PEAK LATERAL FIELD IN A p-CHANNEL TRANSISTOR: IS THE DRAIN AN EQUIPOTENTIAL WALL?

The Gauss-box result for the peak field is

E₀ = √(Esat² + (U/l)²),  U = |VDS| − |VDsat|,  l² = ε_s t_ox x_j / ε_ox.

Here ε_s and ε_ox are the permittivities of silicon and oxide, t_ox is the oxide thickness and x_j the depth of the box, set equal to the junction depth. The assumption I want to examine is that the whole of U drops before the drain junction. A boron-doped drain has a finite charge density, so it needs a depleted layer to terminate the field, and that layer takes up part of U.

1. Where the wall enters

I put y = 0 at the saturation point and let y run towards the drain. In a p-channel device the potential V falls along y, so I use

u(y) = V(0) − V(y),  E = du/dy,

both positive on the drain side. E is then the lateral field itself, with its sign.

My premises for the box are:
- E is uniform over the depth x_j, and no flux crosses the bottom.
- The oxide flux is vertical, with capacitance per area C = ε_ox/t_ox.
- The holes move at saturated velocity, so a constant current means a constant hole charge per area.
- At y = 0, u = 0, E = Esat and dE/dy = 0.

Let Q be the silicon charge per gate area in the box, and V_g the gate potential corrected for flat band. Gauss's law for a thin slice reads

ε_s x_j dE/dy = Q − C (V(0) − u − V_g).

At y = 0 the left side vanishes, which fixes Q₀ = C (V(0) − V_g). Between the saturation point and the junction Q stays at Q₀, so

dE/dy = u/l².

The solution is u = l Esat sinh(y/l), E = Esat cosh(y/l). Multiplying the equation by E = du/dy and integrating gives

E² = Esat² + u²/l².

So far nothing has been said about the drain. The wall enters when I set u = U at the junction, which turns this first integral into E₀.

2. Dropping the wall

Now I let the drain contain a uniform concentration N of ionised boron. The donors of the n-type body are still present there, so crossing the junction changes the box charge by −qN x_j. I keep the hole charge of the channel section throughout the depleted layer, extend the gate over that layer, and neglect the ohmic drop in the drain behind it. The slice equation inside the layer becomes

dE/dy = u/l² − G,  G = qN/ε_s.

The layer ends where E = 0 and u = U. Let δ be the part of U that drops inside it. The junction then sits at u = U − δ, and the peak field E_m obeys the channel integral there:

E_m² = Esat² + (U − δ)²/l².

Integrating the drain equation from the junction to the edge of the layer gives a second expression:

E_m² = 2Gδ − [U² − (U − δ)²]/l².

I equate the two. The terms in (U − δ)² cancel, leaving

δ = (Esat² + U²/l²)/(2G) = ε_s E₀²/(2qN).

The drop in the drain is therefore set by the uncorrected peak E₀, even though the field at the junction is the lower E_m.

To see the size of the correction I define

κ = U/(2G l²) = C U/(2qN x_j).

This is half the ratio of the gate-coupled charge C U to the boron charge in the box. Substituting δ into E_m² gives

E_m = E₀ √[(1 − κ)² + κ² (l Esat/U)²].

Expanding in κ, which is proportional to 1/N, I get the first correction:

E_m ≈ E₀ (1 − κ),  or  ΔE = −E₀ C U/(2qN x_j).

The second term under the root is positive, so for κ < 1 the first-order formula gives a field below E_m.

Two conditions keep the construction consistent. The field must fall throughout the layer, which needs G > U/l², or κ < 1/2. Behind the layer, extra holes with areal charge qN x_j − C U then bring dE/dy to zero, and the same inequality makes that charge positive. The junction must also lie beyond the saturation point, which needs δ < U.

3. The deep boron drain in numbers

I take a model device at 300 K with t_ox = 10 nm, x_j = 200 nm and |VDS| = 5 V. The static dielectric constant of silicon is 11.7 (compiled value, Ioffe Institute). The rest are assumed model parameters: relative oxide permittivity 3.9, |VDsat| = 1.5 V, Esat = 10⁵ V/cm and N = 2 × 10¹⁸ cm⁻³.

With the wall in place:
l = 77.5 nm
U = 3.50 V
E₀ = 4.63 × 10⁵ V/cm

With the depleted drain:
κ = 0.0943
δ = 0.346 V
E_m = 4.19 × 10⁵ V/cm

The first correction lowers the peak by 9.43 %. The full expression lowers it by 9.41 %. The two differ by 0.024 percentage points, so in this model the first correction carries nearly all of the change.

I also want the width w of the depleted layer, because the gate has to cover it. Let t be the distance back from the layer's edge towards the junction, and D = U − u. Then

d²D/dt² = G − U/l² + D/l²,

with D = 0 and dD/dt = 0 at the edge. Hence

D = (G l² − U)[cosh(t/l) − 1],
w = l arcosh[1 + δ/(G l² − U)].

For the model device w = 16.6 nm. That is the gate overlap the calculation requires.

Changing the assumed boron concentration, with everything else fixed, gives:

N = 10¹⁸ cm⁻³: first correction −18.9 %, full change −18.8 %
N = 2 × 10¹⁸ cm⁻³: first correction −9.43 %, full change −9.41 %
N = 5 × 10¹⁸ cm⁻³: first correction −3.77 %, full change −3.77 %

The boron concentration N is varied in the plot of the peak field, with t_ox = 10 nm, x_j = 200 nm, U = 3.50 V, Esat = 10⁵ V/cm and both permittivities held fixed. As N increases, E_m rises towards the wall value E₀. The first correction stays close beneath the full E_m and separates from it slightly only at the low-N end.

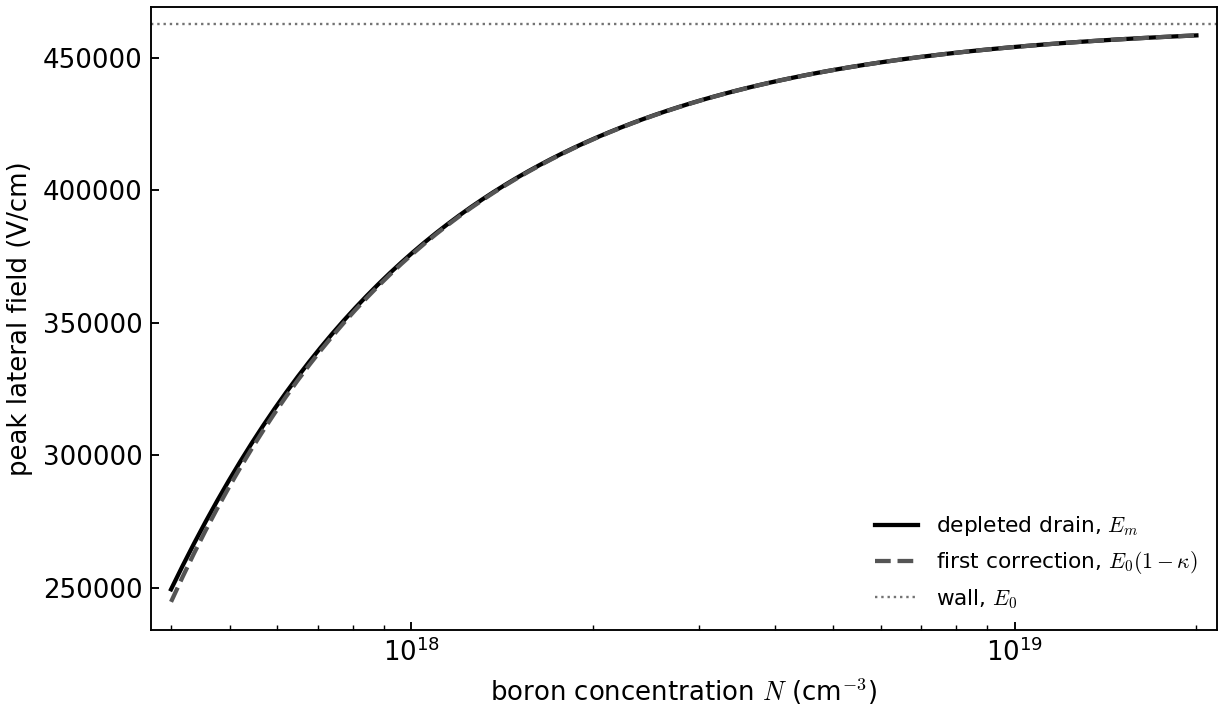

4. What this does to injection, and what depth does

For a hot-carrier rate I try the model form exp(−F/E), evaluated at the peak field, with an assumed F = 2 × 10⁶ V/cm and an unchanged prefactor. Replacing E₀ by E_m multiplies the rate by

exp(F/E₀ − F/E_m) = 0.638.

A lifetime inversely proportional to that rate is multiplied by 1.57. The wall assumption therefore makes the projected lifetime too short in this model.

The role of junction depth depends on what I hold fixed. At fixed N, κ falls as 1/x_j: a deeper box contains more boron to terminate the same gate-coupled charge. At fixed boron dose B = N x_j,

κ = C U/(2qB),

and the depth cancels. Deepening the junction at constant dose, with U and Esat held fixed, lowers E₀ through l but leaves the first relative correction unchanged. For this assumption, then, the quantity to compare with C U/q is the boron dose inside the box.